## Appendix: Dry thickness of a spun resist film at constant viscosity and evaporation rate

### Statement and conventions

A flat liquid film of initial thickness $h_0$ lies on a wafer that turns at constant angular speed $\omega$. The liquid is a resist solution with density $\rho$, viscosity $\eta$ and initial solids volume fraction $\phi_0$, where $0<\phi_0<1$. The evaporation rate $e$ is the volume of solvent lost per unit area and unit time, so it has the unit of a velocity. The quantities $\rho$, $\eta$ and $e$ stay constant until the last solvent has left. Volumes of solids and solvent add, the solids do not evaporate, and the film is well mixed: at each instant the solids fraction $\phi$ has one value throughout the film. The film is dry when $\phi=1$; from then on it is a solid that no longer flows. Its thickness at that moment is $h_f$.

The crossover thickness $h_c$ is defined by equal volume losses through outflow and evaporation,

$$h_c^3=\frac{3\eta e}{2\rho\omega^2}. \tag{1}$$

The result to be derived is

$$h_f=\phi_0h_0\left[1+(1-\phi_0^3)\,\frac{2\rho\omega^2h_0^3}{3\eta e}\right]^{-1/3}
=\phi_0h_0\left[1+(1-\phi_0^3)\,\frac{h_0^3}{h_c^3}\right]^{-1/3}. \tag{2}$$

The first derivation balances volumes at a fixed place on the wafer and uses the composition as its clock. The second follows a disc of liquid as it spreads, and obtains the spreading rate from a variational principle. Neither uses a formula obtained in the other; they share definition (1).

### First derivation: balances at a fixed place

**Outflow.** Let $r$ be the distance from the axis, $z$ the height above the wafer and $u(r,z)$ the radial velocity in the rotating frame. In a thin film without inertia, capillary forces or gravity, the centrifugal force per volume is balanced by the viscous force:

$$\eta\,\frac{\partial^2u}{\partial z^2}=-\rho\omega^2r .$$

The liquid sticks to the wafer, so $u=0$ at $z=0$. The free surface carries no shear stress, so $\partial u/\partial z=0$ at $z=h$. Two integrations give

$$u=\frac{\rho\omega^2r}{\eta}\left(hz-\frac{z^2}{2}\right).$$

The volume flux per unit length of circumference is

$$q=\int_0^h u\,dz=\frac{\rho\omega^2r}{\eta}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\rho\omega^2r\,h^3}{3\eta}.$$

For a flat film, its divergence is

$$\frac1r\frac{\partial(rq)}{\partial r}=\frac{2\rho\omega^2h^3}{3\eta}=e\,\frac{h^3}{h_c^3},$$

where the last step uses (1). This loss does not depend on $r$. The evaporation rate does not depend on $r$ either, so a film that starts flat stays flat.

**Two balances.** The total volume per area is $h$, and the solids volume per area is $\phi h$. Outflow removes both, whereas evaporation removes solvent alone. In a well-mixed film the solids flux is $\phi q$. Hence

$$\frac{dh}{dt}=-e\left(1+\frac{h^3}{h_c^3}\right),\qquad
\frac{d(\phi h)}{dt}=-\phi\,e\,\frac{h^3}{h_c^3}. \tag{3}$$

Expanding the second derivative and inserting the first equation gives

$$h\frac{d\phi}{dt}=-\phi e\frac{h^3}{h_c^3}+\phi e\left(1+\frac{h^3}{h_c^3}\right)=\phi e .$$

The outflow terms cancel, because outflow removes liquid of the composition that the film already has. The fraction $\phi$ therefore rises steadily. Since $h\le h_0$, its logarithm grows at least at the rate $e/h_0$, and the dry state is reached no later than $t=(h_0/e)\ln(1/\phi_0)$.

**Composition as clock.** Because $\phi$ rises monotonically, it can replace time. Division of the two rates gives

$$\frac{dh}{d\phi}=-\frac{h}{\phi}\left(1+\frac{h^3}{h_c^3}\right).$$

This is a Bernoulli equation. The substitution $y=h^{-3}$ makes it linear:

$$\frac{dy}{d\phi}=-3h^{-4}\frac{dh}{d\phi}=\frac{3}{\phi}\left(y+\frac1{h_c^3}\right).$$

Consequently $y+h_c^{-3}$ is proportional to $\phi^3$. The initial state $h=h_0$, $\phi=\phi_0$ fixes the factor:

$$\frac1{h^3}+\frac1{h_c^3}=\left(\frac{\phi}{\phi_0}\right)^3\left(\frac1{h_0^3}+\frac1{h_c^3}\right). \tag{4}$$

**Dry state.** At $\phi=1$ the thickness is $h_f$, so

$$\frac1{h_f^3}=\frac1{\phi_0^3}\left(\frac1{h_0^3}+\frac1{h_c^3}\right)-\frac1{h_c^3}
=\frac1{\phi_0^3h_0^3}\left[1+(1-\phi_0^3)\frac{h_0^3}{h_c^3}\right].$$

The inverse cube root of both sides is (2).

### Second derivation: a spreading disc of liquid

**Spreading rate from least dissipation.** For creeping flow under given body forces, the velocity field minimizes half the viscous dissipation rate minus the power of those forces. In a thin film the dissipation per volume is $\eta(\partial u/\partial z)^2$. Capillary forces and gravity are omitted, and the ambient pressure is taken as zero. The contribution per unit area at radius $r$ is then

$$J=\int_0^h\left[\frac{\eta}{2}\left(\frac{\partial u}{\partial z}\right)^2-\rho\omega^2r\,u\right]dz .$$

Trial velocities vanish at the wafer. Integration by parts therefore gives

$$\int_0^hu\,dz=\int_0^h(h-z)\frac{\partial u}{\partial z}\,dz. \tag{5}$$

With this identity the square can be completed:

$$J=\frac{\eta}{2}\int_0^h\left[\frac{\partial u}{\partial z}-\frac{\rho\omega^2r}{\eta}(h-z)\right]^2dz-\frac{\rho^2\omega^4r^2h^3}{6\eta}.$$

The second term does not depend on the trial velocity, and the first cannot be negative. The minimum is reached when the bracket vanishes. Inserting that velocity gradient into (5) gives the depth-averaged velocity

$$U(r)=\frac1h\int_0^h\frac{\rho\omega^2r}{\eta}(h-z)^2\,dz=\frac{\rho\omega^2h^2}{3\eta}\,r .$$

**Balances for the disc.** Consider a disc of liquid centred on the axis, whose edge at radius $a(t)$ moves with $U(a)$. Its area is $A=\pi a^2$ and its volume is $V=Ah$. Since $U$ is proportional to $r$, all such discs grow in area by the same factor, and with uniform evaporation the film remains flat. The area grows as

$$\frac{dA}{dt}=2\pi a\,U(a)=\frac{2\rho\omega^2h^2}{3\eta}A=\frac{e\,h^2}{h_c^3}A .$$

Liquid near the surface moves faster than the edge of the disc, and liquid near the wafer moves more slowly. The net volume flux through the moving edge is zero, because the edge has the mean velocity. In a well-mixed film the net solids flux is $\phi$ times that volume flux, so it is zero as well. The solids volume in the disc thus keeps its initial value $\phi_0V_0$, while the total volume falls by evaporation:

$$\frac{dV}{dt}=-eA .$$

**An invariant.** Dividing the two rates and writing $h=V/A$ gives

$$\frac{dV}{dA}=-\frac{h_c^3}{h^2}=-\frac{h_c^3A^2}{V^2},
\qquad\text{so}\qquad V^2\,dV+h_c^3A^2\,dA=0 .$$

The sum

$$V^3+h_c^3A^3=V_0^3+h_c^3A_0^3 \tag{6}$$

is therefore constant during drying.

**Dry state.** Drying ends when the disc contains solids alone, that is, at $V=\phi_0V_0$. This volume is reached in finite time, because $A\ge A_0$ and the volume falls at least at the rate $eA_0$. With $V_0=A_0h_0$, equation (6) gives the final area $A_f$:

$$\left(\frac{A_f}{A_0}\right)^3=1+(1-\phi_0^3)\frac{h_0^3}{h_c^3}. \tag{7}$$

The solids volume $\phi_0A_0h_0$ now covers the area $A_f$, so

$$h_f=\phi_0h_0\,\frac{A_0}{A_f}.$$

With (7) this is again (2). The bracket in (2) thus has a geometrical meaning: its cube root is the factor by which a disc of liquid has grown in area when it is dry.

### Limits and the crossover estimate

Without rotation, (2) reduces to $h_f=\phi_0h_0$: all solids stay in place. For $\phi_0\to1$ it gives $h_f\to h_0$, since there is no solvent left to remove. The term $\phi_0^3$ secures this second limit. It arises because drying ends at the finite thickness $h_f$ and not at zero thickness.

For a thick puddle, $h_0\to\infty$, the dry thickness approaches the plateau

$$h_\infty=\frac{\phi_0h_c}{(1-\phi_0^3)^{1/3}}. \tag{8}$$

The Meyerhofer two-stage estimate lets the film thin by outflow alone down to a crossover thickness, and by evaporation alone from there. If the crossover is placed where the total volume losses are equal, the estimate is $\phi_0h_c$. If it is placed where the solvent losses are equal, the condition is $(1-\phi_0)h^3=h_c^3$ and the estimate is $\phi_0h_c(1-\phi_0)^{-1/3}$. The plateau (8) differs from the first estimate by the factor $(1-\phi_0^3)^{-1/3}$ and from the second by $(1+\phi_0+\phi_0^2)^{-1/3}$. Both factors tend to one for $\phi_0\to0$. The thick-puddle limit therefore agrees with either estimate to leading order in a dilute solution.

In the same dilute limit, $1-\phi_0^3$ may be replaced by one in (2), which leaves

$$h_f\simeq\phi_0h_0\left(1+\frac{h_0^3}{h_c^3}\right)^{-1/3}. \tag{9}$$

### Thin initial puddles

Let $B=(1-\phi_0^3)h_0^3/h_c^3$. Equations (2) and (8) combine to

$$\left(\frac{h_f}{h_\infty}\right)^3=\frac{B}{1+B}. \tag{10}$$

Since $B$ is proportional to $\omega^2h_0^3$, logarithmic differentiation of (2) gives the local exponents

$$\frac{\partial\ln h_f}{\partial\ln\omega}=-\frac23\,\frac{B}{1+B},\qquad
\frac{\partial\ln h_f}{\partial\ln h_0}=\frac{1}{1+B}. \tag{11}$$

A thin puddle therefore responds less strongly to the spin speed than the power $-2/3$ of the plateau, and it retains a memory of the dispensed thickness. For a solids fraction of 0.2, the values are:

| $h_0/h_c$ | $h_f/h_\infty$ | exponent of $\omega$ | exponent of $h_0$ |
|---|---|---|---|
| 1 | 0.793 | −0.332 | 0.502 |
| 2 | 0.961 | −0.592 | 0.112 |
| 3 | 0.988 | −0.643 | 0.0360 |
| 5 | 0.997 | −0.661 | 0.00800 |

To bring $h_f$ within a relative distance $\delta$ of the plateau, (10) requires

$$\frac{h_0}{h_c}\ge\left[\frac{(1-\delta)^3}{(1-\phi_0^3)\,[1-(1-\delta)^3]}\right]^{1/3}. \tag{12}$$

At the same solids fraction and $\delta$ of 1 percent, the bound is 3.21.

**A model resist.** Take an assumed density of 1000 kg/m³, an assumed viscosity of 0.005 Pa s and an assumed evaporation rate of 1 µm/s. The wafer makes 25 turns per second, the puddle is 15 µm thick, and the solids fraction is again 0.2. Equation (1) gives a crossover thickness of 6.72 µm, so $h_0/h_c$ is 2.23. The puddle is between two and three times as thick as the crossover, below the bound just found.

Equation (2) gives a dry thickness of 1.31 µm. The plateau (8) is 1.35 µm. The two-stage estimates are 1.34 µm for equal total losses and 1.45 µm for equal solvent losses. The dilute form (9) gives 1.31 µm. According to (7), a disc of liquid grows in area by a factor of 2.29, so the share of the initial solids that remains per unit area is 43.7 percent.

The drying time follows from the first equation in (3),

$$t_f=\frac1e\int_{h_f}^{h_0}\frac{dh}{1+h^3/h_c^3},$$

and amounts to 6.17 s. These values belong to the model and its assumed parameters.

The spin speed $\omega/2\pi$ is varied in the figure, which shows the dry thickness (2) for puddles of 5, 15 and 45 µm together with the thick-puddle limit (8); the solids fraction stays at 0.2, the density at 1000 kg/m³, the viscosity at 0.005 Pa s and the evaporation rate at 1 µm/s. Towards low speed each curve bends away from the limiting line towards its own value $\phi_0h_0$, and towards high speed the curves draw together on that line. The thinner the puddle, the higher the speed it needs to come close to the limit.

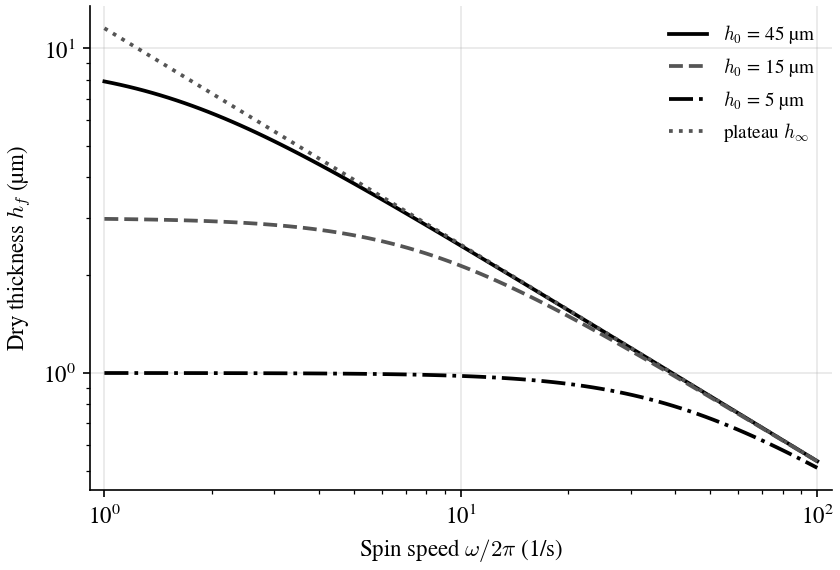

### What each route assumes

**Shared premises.** Both routes take a Newtonian liquid with constant $\rho$ and $\eta$, a constant $e$ that is uniform over the wafer, and a constant $\omega$ from the start. Both take an initially flat, well-mixed film, additive volumes and non-volatile solids. Both omit inertia, capillary forces, gravity and any influence of the wafer edge. Both hold $\eta$ and $e$ fixed up to $\phi=1$ and stop the flow there. Their agreement checks the algebra and the transport argument; it does not test these common premises.

**First route.** The flow follows from a local force balance with two explicit boundary conditions: no slip at the wafer and no shear stress at the free surface. Good mixing enters through the solids flux $\phi q$. Flatness enters when the divergence of $q$ is taken at constant $h$. The elimination of time requires that $\phi$ rise monotonically, which the balances themselves establish for $e>0$.

**Second route.** The flow follows from the least-dissipation principle for creeping flow. No slip is imposed on the trial velocities, whereas the stress-free surface results from the minimum: the optimal gradient vanishes at $z=h$. Good mixing enters through the vanishing net solids flux across the moving edge. Flatness enters through $V=Ah$. The disc must also stay on the wafer until it is dry. For a wafer of radius $R_w$ this requires an initial disc radius of at most $R_w(A_0/A_f)^{1/2}$, a condition that a sufficiently small disc satisfies.